Triangle or hexagon: the shape of a compound monolayer domain with two edge velocities

1. Premises and notation

I consider one single-crystal MoS2 monolayer domain that grows flat on a support under a sulfur-rich vapour. Seen from above, the crystal is a honeycomb net with Mo on one sublattice and S pairs on the other. A turn by 2π/3 about the centre of a honeycomb ring maps each sublattice onto itself. A turn by π/3 exchanges the two sublattices. I take the vapour to be uniform around the domain and the support to favour no direction. Two edges whose outward normals differ by 2π/3 are then equivalent and share one velocity, while symmetry does not equate two edges whose normals differ by π/3.

My premises for the growth are these.

(P1) The domain is bounded by straight edges with outward normals at the angles φk = kπ/3, k = 0, 1, …, 5. Even k is type A and odd k is type B, so the types alternate. No other edge orientation occurs.

(P2) Every edge of type A moves outward along its normal with velocity vA > 0, and every edge of type B with vB > 0. The velocities do not depend on the edge length. They are constant in time unless I say otherwise.

(P3) The domain consists of the points that lie behind all six edge lines.

I put the origin at the centre of the domain and write hA and hB for the distances from the origin to the A lines and the B lines. With nk = (cos φk, sin φk), premise (P3) reads

nk·r ≤ hA for even k,  nk·r ≤ hB for odd k.

By (P2), dhA/dt = vA and dhB/dt = vB. I write LA and LB for the lengths of one A edge and one B edge. A lost edge has length zero.

The plan is to find LA and LB from hA and hB by geometry alone, and to put in the motion afterwards.

2. Side lengths from the edge distances

I take the A edge with k = 0. Its line is x = hA, and a point on it is (hA, y). The edge is the part of this line that satisfies the other five conditions.

The two neighbours are B lines with normals (1/2, ±√3/2). They require

hA/2 ± (√3/2) y ≤ hB,

which means

|y| ≤ (2hB − hA)/√3.  (1)

The next two lines are of type A, with normals (−1/2, ±√3/2). They require

−hA/2 ± (√3/2) y ≤ hA,

which means

|y| ≤ √3 hA.  (2)

The last line is the opposite B line, with normal (−1, 0). It requires −hA ≤ hB, which is true because both distances are positive.

The A edge is therefore the set of y that satisfies both (1) and (2). If hA > 2hB, the right side of (1) is negative and no point of the line belongs to the domain: the A edge is absent. If hA ≤ 2hB, the edge has the length

LA = 2 min[(2hB − hA)/√3, √3 hA].

To see which term is the smaller, I compare them:

(2hB − hA)/√3 ≤ √3 hA  ⇔  2hB − hA ≤ 3hA  ⇔  hB ≤ 2hA.

So the neighbouring B lines cut the A edge when hB ≤ 2hA, and the other A lines cut it when hB ≥ 2hA. The same argument with A and B exchanged gives LB. The result has three ranges.

(a) hB/2 ≤ hA ≤ 2hB:
LA = 2(2hB − hA)/√3,  LB = 2(2hA − hB)/√3.  (3)

(b) hA ≥ 2hB:
LA = 0,  LB = 2√3 hB.  (4)

(c) hB ≥ 2hA:
LB = 0,  LA = 2√3 hA.  (5)

Inside range (a) both lengths are positive, so the domain is a hexagon with alternating sides. In range (b) three B edges remain, with normals 2π/3 apart and equal distances from the origin. They form an equilateral triangle. Range (c) is the same with A edges.

The expressions join at the borders. At hA = 2hB, equation (3) gives LA = 0 and LB = 2(4hB − hB)/√3 = 2√3 hB, in agreement with (4).

The factor 2 has a direct geometric meaning. The two B lines next to the k = 0 direction meet where x/2 + (√3/2)y = hB and x/2 − (√3/2)y = hB. Adding the equations gives x = 2hB, and subtracting them gives y = 0. The corner formed by two B lines therefore lies at the distance 2hB from the origin, in the direction of the A normal. An A line truncates this corner if its distance hA is less than 2hB. If hA is greater, the A line lies beyond the corner and bounds nothing.

3. Growth from a point seed

Let the domain start from a point at t = 0. Then hA = vA t and hB = vB t. The ratio hA/hB equals vA/vB at every t > 0, so the domain stays in one of the three ranges and keeps its shape while its size grows in proportion to t.

For vB/2 ≤ vA ≤ 2vB, equation (3) becomes

LA = 2t(2vB − vA)/√3,  LB = 2t(2vA − vB)/√3.  (6)

For vA ≥ 2vB, equation (4) becomes

LA = 0,  LB = 2√3 vB t.  (7)

For vB ≥ 2vA, equation (5) becomes

LB = 0,  LA = 2√3 vA t.  (8)

This is the criterion: a domain grown from a point is a triangle if one velocity is at least twice the other, and a hexagon otherwise. The triangle is bounded by the slower edges. Its size depends on the slower velocity alone, since the faster velocity does not appear in (7) or (8).

Equation (6) must not be carried past its range. For vA > 2vB it would give a negative LA, and its LB would exceed the true side in (7). The difference is

2t(2vA − vB)/√3 − 2√3 vB t = 4t(vA − 2vB)/√3,

which is positive there.

Equal velocities give LA = LB = 2vA t/√3, a regular hexagon.

The side lengths LA and LB, in units of vB t, are plotted against the ratio vA/vB for growth from a point, with vB and t held fixed. Both are positive only between the ratios 1/2 and 2, and the curves cross at equal velocities. Above 2 the A edges are absent and LB stays constant, while below 1/2 the B edges are absent and LA is proportional to vA.

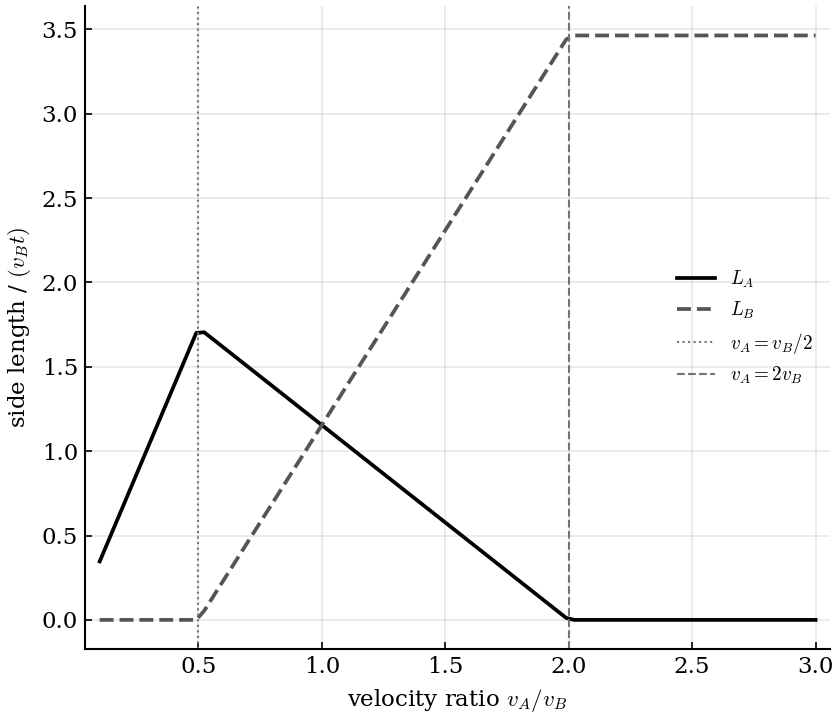

4. Reading the velocity ratio from the shape

Let σ = LA/LB be the side ratio of a hexagon grown from a point, and ρ = vA/vB. I divide the two parts of (6):

σ = (2 − ρ)/(2ρ − 1).

Multiplying out gives 2ρσ − σ = 2 − ρ. Collecting ρ gives ρ(1 + 2σ) = 2 + σ, and so

ρ = (2 + σ)/(1 + 2σ).  (9)

The limit σ → 0 returns ρ = 2, the onset of the triangle with B edges. The value σ = 1 returns ρ = 1. The common factor t has cancelled, so (9) needs no growth time.

5. Check by area balance

I can test the side lengths against the growth of the area S. Lines from the origin to the six corners cut the hexagon into six triangles. Three have base LA and height hA, and three have base LB and height hB. Hence

S = (3/2)(hA LA + hB LB).

With (3) this is

S = √3 [hA(2hB − hA) + hB(2hA − hB)]
 = √3 (4hA hB − hA² − hB²).  (10)

For a point seed, S = √3 t²(4vA vB − vA² − vB²), and

dS/dt = 2√3 t(4vA vB − vA² − vB²).

The moving edges sweep area at the rate 3(LA vA + LB vB). With (6) this rate is

3 · (2t/√3)[vA(2vB − vA) + vB(2vA − vB)]
 = 2√3 t(4vA vB − vA² − vB²).

The two rates agree. At hA = 2hB, equation (10) gives S = 3√3 hB². An equilateral triangle of side 2√3 hB has the area (√3/4)(2√3 hB)² = 3√3 hB², which is the same.

6. Growth from a finite hexagon

Now let the domain at t = 0 be a hexagon with side lengths LA0 > 0 and LB0 > 0. Equation (3) is linear in the distances, so while both edge types are present

LA(t) = LA0 + 2(2vB − vA)t/√3,
LB(t) = LB0 + 2(2vA − vB)t/√3.  (11)

I take vA ≥ vB. The opposite order follows by exchanging the labels. Then 2vA − vB ≥ vB > 0, so the B edges lengthen. The fate of the A edges depends on the sign of 2vB − vA.

Case vA < 2vB. Both lengths grow without bound. For long times the initial lengths drop out of the ratio, and LA/LB tends to (2vB − vA)/(2vA − vB). This is the side ratio of the point seed. The domain stays a hexagon.

Case vA = 2vB. The A edges keep the length LA0, while LB grows at the rate 2√3 vB. The ratio LA/LB tends to zero. The shape approaches a triangle, but the three corners remain cut by edges of fixed length.

Case vA > 2vB. The A edges shorten at a constant rate and vanish at the time

τ = √3 LA0/[2(vA − 2vB)].  (12)

From then on hA ≥ 2hB. The difference hA − 2hB grows at the rate vA − 2vB > 0, so the A edges do not return while the velocities are kept. The domain is a triangle of side 2√3 hB.

A finite hexagon thus becomes a full triangle in finite time if one velocity is more than twice the other. At a ratio of exactly two it approaches the triangle in its proportions.

7. Velocities from row completion rates

To apply the result to MoS2, I express the velocities by the number of lattice rows completed per unit time. Let a be the in-plane lattice constant. One lattice vector lies along an edge, a1 = a(0, 1), if the normal is along x. A second one is a2 = a(√3/2, 1/2). Its component along the normal is the distance between neighbouring rows:

d = (√3/2)a.

The six normals of (P1) are normals to such rows, so d is the same for A and B. If rA and rB are the numbers of rows added per unit time at one A edge and one B edge, then

vA = d rA,  vB = d rB.

The criterion in terms of rates is therefore rA ≥ 2rB or rB ≥ 2rA.

Let NA and NB be the numbers of rows added at one edge of each type since the start from a point. I treat them as continuous counts. Then hA = d NA and hB = d NB. Since 2d/√3 = a, equation (3) becomes

LA = a(2NB − NA),  LB = a(2NA − NB),  (13)

and the triangle of B edges has the side

LB = 2√3 d NB = 3a NB.  (14)

Section 2 used the distances and not their history. Equation (13) therefore also holds when the rates change during growth, provided that no edge has been lost before.

8. Numerical illustration: an MoS2 domain in two stages

I use a = 3.16 Å, the compiled value for bulk 2H MoS2 at 300 K (listed by arXiv:1605.07067), and assume that the monolayer has the same in-plane lattice constant. The row spacing is then d = 0.274 nm.

The domain starts from a point and grows under sulfur-rich vapour in two stages. The row rates are assumed parameters of the model, and I leave open which edge termination carries the label A. In the first stage, rA = 15 rows per second and rB = 10 rows per second, for 600 s. In the second stage the vapour is changed, and I assume that rA rises to 30 rows per second while rB stays the same. This stage lasts 400 s.

First stage. The velocities are vA = 4.10 nm/s and vB = 2.74 nm/s. Their ratio is 1.50, which is less than 2, so the domain is a hexagon. At the end of the stage, equation (6) gives

LA = 948 nm,  LB = 3792 nm.

The side ratio is σ = 0.250, and equation (9) returns the velocity ratio 1.50, as it should.

Second stage. Now vA = 8.21 nm/s, and the velocity ratio is 3, which is greater than 2. The A edges must vanish. Each of them shortens at the rate 2(vA − 2vB)/√3 = 3.16 nm/s. With LA0 equal to the LA just found, equation (12) gives

τ = 300 s

after the change of vapour. This is shorter than the second stage, so the domain ends as a triangle bounded by B edges.

Over both stages each B edge has gained NB = rB(600 s + 400 s) = 10000 rows. Equation (14) gives the final side of the triangle:

LB = 3a NB = 9480 nm.

The hexagon expression in (13), used here outside its range, would give 10112 nm. The final side follows from the slow edges alone: once the A edges are gone, the triangle's side grows at 2√3 vB = 9.48 nm/s, whatever the value of rA above 2rB.